# Hansen–Andersen quantum transition-state theory

## 1. Premises and conventions

- One coordinate $x$, mass $m$, $H=p^2/2m+V(x)$, with $V(-x)=V(x)$. The barrier top and the dividing surface are at $x=0$.
- $\beta=1/k_BT$ and $\theta=\beta\hbar/2$. $Q_r$ is the reactant partition function (per unit length for free reactants).
- Flux operator: $F=\frac{1}{2m}\left[p\,\delta(x)+\delta(x)\,p\right]$.
- Miller–Schwartz–Tromp rate expression, for a barrier whose flux correlation decays to zero:

$$kQ_r=\int_0^\infty C_{ff}(t)\,dt,\qquad C_{ff}(t)=\mathrm{Tr}\left[F\,B^\dagger F\,B\right],\qquad B=e^{-\tau H/\hbar},\quad \tau=\theta+it .$$

- Closure: $C_{ff}(t)/C_{ff}(0)$ is given the shape it has for a parabolic barrier, with one real effective frequency $w>0$. The value and curvature of $C_{ff}$ at $t=0$ fix the rate.

## 2. The trace in terms of two kernels

Define $\langle 0|\psi\rangle=\psi(0)$ and $\langle d|\psi\rangle=\psi'(0)$. Letting $p$ act to the left in the first term of $F$,

$$\langle\phi|F|\psi\rangle=\frac{\hbar}{2mi}\left[\phi^*(0)\psi'(0)-\phi'^*(0)\psi(0)\right]
\;\Rightarrow\; F=\frac{\hbar}{2mi}\left(|0\rangle\langle d|-|d\rangle\langle 0|\right).$$

Insert this twice in the trace. Terms with $\langle d|B|0\rangle$ or $\langle 0|B|d\rangle$ vanish, because $B$ conserves parity. Two terms remain. With

$$P(\tau)=\langle 0|B|0\rangle=K(0,0;\tau),\qquad Q(\tau)=\langle d|B|d\rangle=\partial_x\partial_{x'}K(x,x';\tau)\big|_{0},$$

where $K(x,x';\tau)=\langle x|B|x'\rangle$, they give

$$C_{ff}(t)=\frac{\hbar^2}{4m^2}\left(Q^*P+P^*Q\right)=\frac{\hbar^2}{2m^2}\,\mathrm{Re}\left[P^*(\tau)Q(\tau)\right].$$

**Value and curvature at $t=0$.** $P$ and $Q$ are real for real $\tau$. Expand about $\theta$, with primes for $d/d\tau$ at $\theta$:

$$P(\theta+it)=P+itP'-\tfrac12t^2P''+\dots,\qquad Q(\theta+it)=Q+itQ'-\tfrac12t^2Q''+\dots$$

The real part of $P^*Q$ is $PQ+t^2\left[P'Q'-\tfrac12(P''Q+PQ'')\right]+\dots$, so

$$C_{ff}(0)=\frac{\hbar^2}{2m^2}PQ,\qquad
-\frac{\ddot C_{ff}(0)}{C_{ff}(0)}=\frac{P''}{P}+\frac{Q''}{Q}-\frac{2P'Q'}{PQ}.$$

Both inputs follow from imaginary-time kernels; no real-time propagation enters.

## 3. Parabolic barrier

Take $V=V_0-\tfrac12m\omega^2x^2$ and $0<\omega\theta<\pi$. The kernel is

$$K=\sqrt{\frac{m\omega}{2\pi\hbar\sin\omega\tau}}\;
\exp\left\{-\frac{V_0\tau}{\hbar}-\frac{m\omega}{2\hbar}\left[(x^2+x'^2)\cot\omega\tau-\frac{2xx'}{\sin\omega\tau}\right]\right\}.$$

Check by substitution. The logarithmic derivatives give

$$\partial_\tau\ln K-\frac{\hbar}{2m}\left[\partial_x^2\ln K+(\partial_x\ln K)^2\right]
=-\frac{V_0}{\hbar}+\frac{m\omega^2x^2}{2\hbar}\left(\csc^2\omega\tau-\cot^2\omega\tau\right)=-\frac{V}{\hbar}.$$

This is $\hbar\,\partial_\tau K=-HK$. As $\tau\to0^+$, $K$ becomes the free Gaussian kernel, which tends to $\delta(x-x')$.

At the origin $Q=gP$, with $g=m\omega/(\hbar\sin\omega\tau)$, and $|P|^2=|g|e^{-\beta V_0}/2\pi$. Hence

$$C_{ff}(t)=\frac{\hbar^2}{4\pi m^2}\,|g|\,\mathrm{Re}(g)\,e^{-\beta V_0}.$$

Let $u=\beta\hbar\omega$, so $\omega\theta=u/2$. Then

$$\sin\omega\tau=\sin\tfrac u2\cosh\omega t+i\cos\tfrac u2\sinh\omega t,\qquad
|\sin\omega\tau|^2=\sin^2\tfrac u2+\sinh^2\omega t .$$

Since $\mathrm{Re}(1/z)=\mathrm{Re}(z)/|z|^2$,

$$C_{ff}(t)=\frac{\omega^2}{4\pi}e^{-\beta V_0}\,
\frac{\sin(u/2)\cosh\omega t}{\left[\sin^2(u/2)+\sinh^2\omega t\right]^{3/2}} .$$

**Time integral.** Put $q=\sinh\omega t$ and $s=\sin(u/2)$:

$$\int_0^\infty\frac{\cosh\omega t\,dt}{(s^2+\sinh^2\omega t)^{3/2}}
=\frac1\omega\left[\frac{q}{s^2\sqrt{s^2+q^2}}\right]_0^\infty=\frac{1}{\omega s^2}.$$

At $t=0$ the same function equals $1/s^3$. Therefore

$$kQ_r=C_{ff}(0)\,\frac{\sin(u/2)}{\omega}.$$

**Curvature.** To order $t^2$,

$$\frac{C_{ff}(t)}{C_{ff}(0)}=\left(1+\frac{\omega^2t^2}{2}\right)\left(1-\frac{3\omega^2t^2}{2s^2}\right)
\;\Rightarrow\;\frac{\ddot C_{ff}(0)}{C_{ff}(0)}=\omega^2\left[1-\frac{3}{\sin^2(u/2)}\right].$$

## 4. The Hansen–Andersen rate

For a general symmetric barrier, compute $C_{ff}(0)$ and $\ddot C_{ff}(0)$ from section 2. Apply the closure: replace $\omega$ by $w$ and set $y=w\theta$, with $0<y<\pi$. The curvature condition becomes

$$R(y)\equiv y^2\left(\frac{3}{\sin^2y}-1\right)=\Delta,\qquad \Delta\equiv-\theta^2\,\frac{\ddot C_{ff}(0)}{C_{ff}(0)} .$$

**When a root exists.** From $\csc^2y=\sum_{n=-\infty}^{\infty}(y-n\pi)^{-2}$, expanded for $|y|<\pi$,

$$\frac{y^2}{\sin^2y}=1+2\sum_{k=1}^\infty(2k-1)\,\zeta(2k)\left(\frac y\pi\right)^{2k}.$$

The $k=1$ term is $y^2/3$. Multiplied by 3, it cancels the $-y^2$ in $R$:

$$R(y)=3+6\sum_{k=2}^\infty(2k-1)\,\zeta(2k)\left(\frac y\pi\right)^{2k}=3+\frac{y^4}{5}+\dots$$

All coefficients are positive, so $R$ rises strictly from 3 to infinity on $(0,\pi)$. For $\Delta>3$ there is one root $y$. For $\Delta<3$ there is none, and the closure cannot be met with real $w$.

**Result.** With $w=y/\theta$,

$$\boxed{\,kQ_r=C_{ff}(0)\,\frac{\sin(\beta\hbar w/2)}{w},\qquad
\frac{\ddot C_{ff}(0)}{C_{ff}(0)}=w^2\left[1-\frac{3}{\sin^2(\beta\hbar w/2)}\right]\,}$$

**Free-particle limit.** As $w\to0$, $\sin(\beta\hbar w/2)\to\beta\hbar w/2$, and

$$\frac{\ddot C_{ff}(0)}{C_{ff}(0)}\to-\frac{12}{(\beta\hbar)^2},\qquad kQ_r\to C_{ff}(0)\,\frac{\beta\hbar}{2}.$$

This is the case $\Delta=3$.

## 5. Illustration: a hydrogen hop in a palladium contact layer

**Model.** A hydrogen atom ($m=$ 1.008 amu) at 200 K crosses the barrier between two interstitial sites. The barrier is $V=V_0\,\mathrm{sech}^2(x/a)$, with assumed height $V_0=$ 0.25 eV and assumed width parameter $a=$ 1.2 Å. Energy is counted from the flat region outside the barrier. The results belong to this model, not to palladium.

**Kernels.** Use the energy unit $\varepsilon=\hbar^2/2ma^2$, with $v=V_0/\varepsilon=$ 174 and $\sigma=\beta\varepsilon/2=$ 0.0418. Repeat the barrier with period $\ell a$, $\ell=$ 8, and use plane waves with $\kappa_n=2\pi n/\ell$, $|n|\le$ 40:

$$\frac{H_{nn'}}{\varepsilon}=\kappa_n^2\,\delta_{nn'}+\frac{2v}{\ell}\,\frac{z}{\sinh z},\qquad z=\frac{\pi(\kappa_n-\kappa_{n'})}{2},$$

where $z/\sinh z=1$ at $z=0$. The two nearest repeats raise $V(0)$ by 1.3 × 10⁻⁵ $k_BT$. With $B=e^{-\sigma H/\varepsilon}$,

$$P=\frac{1}{\ell a}\sum_{nn'}B_{nn'},\qquad Q=\frac{1}{\ell a^3}\sum_{nn'}\kappa_n\kappa_{n'}B_{nn'} .$$

Each $\tau$-derivative inserts a factor $-H/\hbar$ before $B$.

**Rate.**

| Quantity | Value |
|---|---|
| $\theta=\beta\hbar/2$ | 19.1 fs |
| $C_{ff}(0)$ | 1.63 × 10²⁰ s⁻² |
| $\Delta$ | 3.234 |
| root $y$ | 0.997 |
| $w=y/\theta$ | 5.22 × 10¹³ s⁻¹ |
| $kQ_r=C_{ff}(0)\sin(y)/w$ | 2.62 × 10⁶ s⁻¹ |

Here $\Delta>3$, so the root is the unique one of section 4.

The curvature condition $R(y)=\Delta$, which fixes the effective frequency, is solved graphically by plotting $R(y)$ with the value of $\Delta$ for this barrier at $T=$ 200 K, $V_0=$ 0.25 eV and $a=$ 1.2 Å. The full curve rises from the free-particle value 3 and crosses the level $\Delta$ at $y=$ 0.997. The expansion $3+y^4/5$ stays close to it up to the root and falls visibly below it at larger $y$.

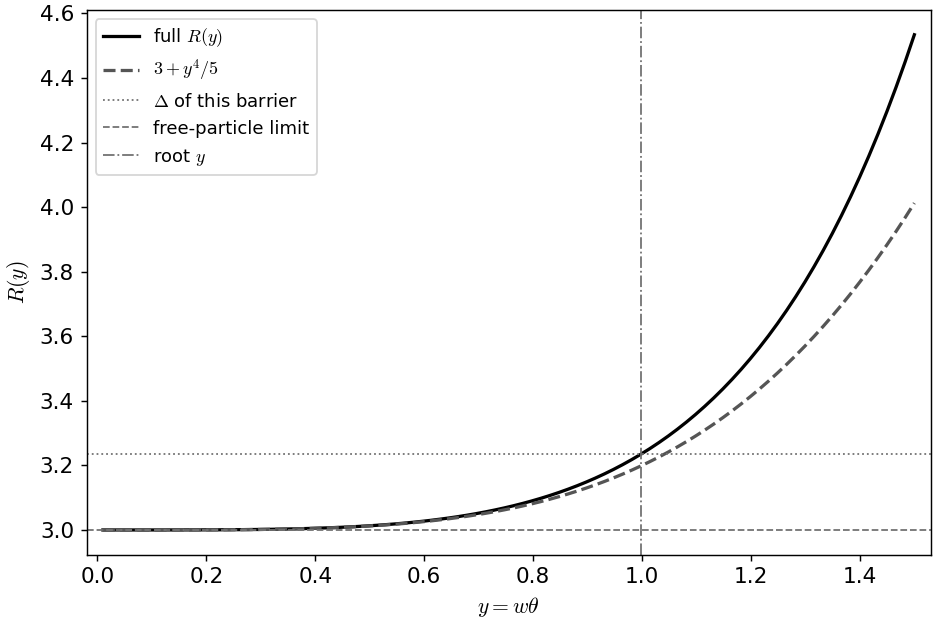

**Comparison.** The classical value is $(k_BT/h)e^{-\beta V_0}=$ 2.09 × 10⁶ s⁻¹. The Hansen–Andersen result is 1.256 times this.

For a single barrier of this form with $4v>1$, the transmission probability at energy $\varepsilon q^2$ is

$$\mathcal T(q)=\frac{\sinh^2\pi q}{\sinh^2\pi q+\cosh^2\left(\frac\pi2\sqrt{4v-1}\right)} .$$

The rate is $kQ_r=\frac{1}{2\pi\hbar}\int_0^\infty\mathcal T\,e^{-\beta E}\,dE$. Divided by the classical value, with $E=\varepsilon q^2$ and $\beta\varepsilon=2\sigma$, it becomes

$$4\sigma\int_0^\infty q\,\mathcal T(q)\,e^{-2\sigma(q^2-v)}\,dq=\text{1.245} .$$

The ratio of the Hansen–Andersen rate to this transmission result is 1.008.